WANNIER EXCITON-PHONON FORM FACTORS AND THE CANCELLATION OF FRÖHLICH COUPLING

1. Statement

Premises. An electron of mass m_e and a hole of mass m_h, both with isotropic parabolic bands, form a Wannier exciton in its 1s state with radius a. The total mass is M = m_e + m_h. The phonon field varies slowly on the scale of a unit cell, shifts each band edge locally and does not mix the bands.

Conventions. The phonon coordinate is X_q = b_q + b†_(−q). Phonon phases are chosen so that the couplings are real and even in q. The coupling g_c(q) is the energy amplitude, per unit X_q, of an electron in the conduction band, and g_v(q) is that of an electron in the valence band. Both are electron quantities. The symbol q also denotes the length of the wavevector, with q > 0.

Result. The amplitude for scattering a 1s exciton from centre-of-mass wavevector K to K + q within the 1s state is

G(q) = g_c(q) f_e(q) − g_v(q) f_h(q),

f_e(q) = F(q m_h/M),  f_h(q) = F(q m_e/M),  F(p) = [1 + (pa/2)²]⁻².

For Fröhlich coupling, g_c = g_v = C/q with C > 0, and three consequences follow.

(a) As q → 0, |G| → C q a² |m_h − m_e|/(2M).
(b) G vanishes at every q if m_e = m_h, and at no q > 0 otherwise.
(c) |G| peaks at qa = 4/√5 in the limit of nearly equal masses, and at qa = √(2√17 − 6) in the limit where one mass far exceeds the other. These are qa = 1.79 and qa = 1.50.

For a longitudinal acoustic wave whose dilation has amplitude A(q) per unit X_q, the couplings are g_c = D_c A and g_v = D_v A. Here D_c and D_v are the deformation potentials, that is, the energy changes of the two band edges per unit relative change of volume. Then G/A → D_c − D_v as q → 0.

2. A wrong attempt

The following argument is wrong and ends in a wrong answer.

"A phonon shifts the conduction edge by g_c and the valence edge by g_v. The exciton has one particle in each band, so the two shifts add:

V = Σ_q X_q [g_c e^(iq·r_e) + g_v e^(iq·r_h)].   (W)

Averaging over the 1s state gives G_wrong = g_c f_e + g_v f_h. For Fröhlich coupling,

G_wrong = (C/q)(f_e + f_h) → 2C/q as q → 0.

The exciton therefore couples to long waves twice as strongly as a single electron. For acoustic waves, G_wrong/A → D_c + D_v."

3. The symptom

Let a potential energy U, constant in space, be added to every electron. Creating an exciton takes an electron out of the valence band, which removes U, and puts it into the conduction band, which adds U. The exciton energy is unchanged.

A Fröhlich wave with a wavelength much longer than a acts on the exciton as such a locally constant potential. The ratio of the exciton amplitude to the electron amplitude C/q must therefore tend to zero as q → 0. The attempt gives 2.

The acoustic answer fails in the same way. Under a uniform dilation the gap E_c − E_v changes by D_c − D_v per unit relative volume change, and an exciton of fixed binding energy follows the gap. The attempt gives D_c + D_v. This sum also changes when the same constant is added to D_c and D_v, although such an addition moves both edges together and leaves the gap alone.

4. The faulty line

The fault is the plus sign in (W). The coupling g_v belongs to an electron in the valence band, whereas the particle at r_h is a missing electron. Its energy falls when the valence edge rises. The form factors in the attempt are right. The relative sign of the conduction and valence terms is wrong, and with it the relative sign of D_c and D_v.

5. Mended derivation

Step 1: the sign of the hole term. With the spin index suppressed, the valence electrons couple to X_q through

g_v Σ_k c†_(k+q) c_k.

Define hole operators by h†_(−k) = c_k. For q ≠ 0 the two electron operators belong to different states and anticommute, so

c†_(k+q) c_k = −c_k c†_(k+q) = −h†_(−k) h_(−k−q).

This moves a hole from wavevector −k − q to −k, an increase of q. On a single hole it therefore acts as −e^(iq·r_h). The correct interaction is

V = Σ_q X_q [g_c e^(iq·r_e) − g_v e^(iq·r_h)].

Step 2: separation of coordinates. Let R = (m_e r_e + m_h r_h)/M and r = r_e − r_h. Then

r_e = R + (m_h/M) r,  r_h = R − (m_e/M) r.

Both exponentials contain the factor e^(iq·R), which takes K to K + q. What remains is an average over the relative motion, with momentum transfer q m_h/M for the electron term and −q m_e/M for the hole term.

Step 3: the 1s average. The normalised state is φ(r) = (πa³)^(−1/2) e^(−r/a). Integration over angles gives

F(p) = ∫ φ² e^(ip·r) d³r = [4/(a³p)] ∫₀^∞ r e^(−2r/a) sin(pr) dr.

For κ > 0, ∫₀^∞ r e^(−κr) sin(pr) dr = 2κp/(κ² + p²)². Setting κ = 2/a yields F(p) = [1 + (pa/2)²]⁻². The density is spherical, so the sign of the momentum transfer does not matter. Hence G = g_c f_e − g_v f_h, as stated. Since F(0) = 1, the acoustic limit is D_c − D_v.

Step 4: Fröhlich coupling. Electrons in both bands carry the same charge and feel the same slowly varying electric potential, so g_c = g_v = C/q and

G = (C/q)(f_e − f_h).

At small p, F(p) = 1 − p²a²/2 + O(p⁴). Because m_h² − m_e² = (m_h − m_e)M,

G → −C q a² (m_h − m_e)/(2M),

which proves (a). The function F decreases strictly with p > 0, so f_e = f_h requires m_e = m_h. This proves (b).

Step 5: the peak. Write δ = (m_h − m_e)/M. To first order in δ,

G = −(C q a² δ/2) [1 + (qa/4)²]⁻³.

Setting the derivative of the magnitude with respect to q to zero gives 5(qa/4)² = 1, hence qa = 4/√5.

In the opposite limit, m_e/M → 0, the hole factor f_h tends to 1. With x = qa and u = 1 + x²/4,

|G| = Ca (1 − u⁻²)/x.

The stationary condition is 4(u − 1) = u³ − u, or (u − 1)(u² + u − 4) = 0. The root with u > 1 is u = (√17 − 1)/2, which gives x = √(2√17 − 6). In both limits |G| vanishes at q = 0 and as q → ∞, so the single stationary point at q > 0 is the maximum. Exchanging m_e and m_h leaves |G| unchanged, so a heavy electron gives the same peak as a heavy hole. This proves (c).

6. Size of the error for the CuCl Z3 exciton

The exciton radius is set to a = 0.7 nm. The masses are assumed model parameters, m_e = 0.4 and m_h = 2.0 in units of the free-electron mass. The results below belong to this model.

Fröhlich coupling at one wavevector. In units of Ca, the correct magnitude is |f_e − f_h|/(qa) and the wrong one is (f_e + f_h)/(qa). The correct magnitude has a maximum at qa = 1.70, between the two limits in (c), which corresponds to q = 2.43 nm⁻¹.

At qa = 0.1: correct 0.0332, wrong 20.0, too large by a factor of 601.
At qa = 1.70: correct 0.304, wrong 0.827, too large by a factor of 2.72.
At qa = 5: correct 0.138, wrong 0.152, too large by a factor of 1.10.

The factor equals (1 + ρ)/(1 − ρ) with ρ = f_e/f_h. For m_h > m_e, ρ falls as q grows, so the error factor is largest for long waves. A golden-rule scattering rate contains |G|². With the same energies and phonon occupations, the rate at the maximum of the correct coupling is overestimated by a factor of 7.38.

Towards long waves the two Fröhlich magnitudes separate, the wrong one rising while the correct one falls. Both are plotted in units of Ca against qa, with the masses held at m_e = 0.4 and m_h = 2.0 in units of the free-electron mass. The vertical line marks the maximum of the correct magnitude at qa = 1.70.

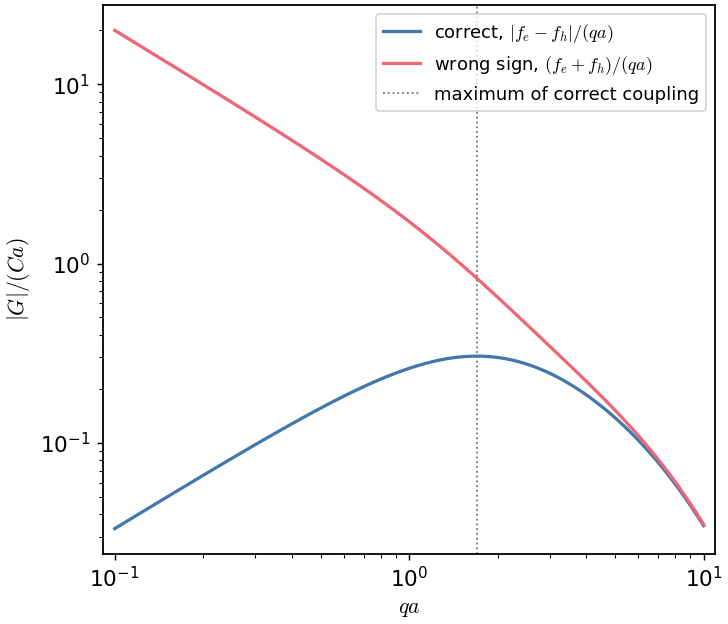

Fröhlich coupling summed over wavevectors. The model is now extended, with constant C, over a sphere that holds as many wavevectors as the crystal has primitive cells. In zinc blende the primitive cell has volume a_L³/4, where a_L is the cubic lattice constant. The radius q_D of the sphere therefore obeys

q_D³ = 24π²/a_L³.

With a_L = 5.4202 Å (room temperature, compiled value listed by arXiv:1206.3780), q_D a = 7.99. In a crystal of volume V_0,

Σ_q |G|² = [V_0 C²/(2π² a)] ∫ (f_e − f_h)² dx, with x = qa from 0 to q_D a.

The integral is 2.79. The wrong sign replaces f_e − f_h by f_e + f_h and gives 9.92. The summed squared coupling is too large by a factor of 3.56, while C and V_0 cancel from this ratio.

Deformation potentials. Take the assumed values D_c = −2.0 eV and D_v = −1.0 eV. The correct long-wave coupling is D_c − D_v = −1.00 eV, and the wrong one is D_c + D_v = −3.00 eV. The magnitude is too large by a factor of 3.00, and a golden-rule rate in the long-wave limit by the square of this, 9.00.

The same error appears as a wrong pressure shift. For linear elastic response, a hydrostatic pressure P changes the relative volume by −P/B, where B is the bulk modulus. With the exciton binding energy held fixed, the exciton energy changes by

ΔE = −(D_c − D_v) P/B.

For P = 0.1 GPa and B = 38.1 GPa (compiled value listed by Gopakumar 2017, temperature not stated), this gives ΔE = 2.62 meV. The wrong sign gives 7.87 meV. The difference, wrong minus correct, is −2D_v P/B = 5.25 meV. 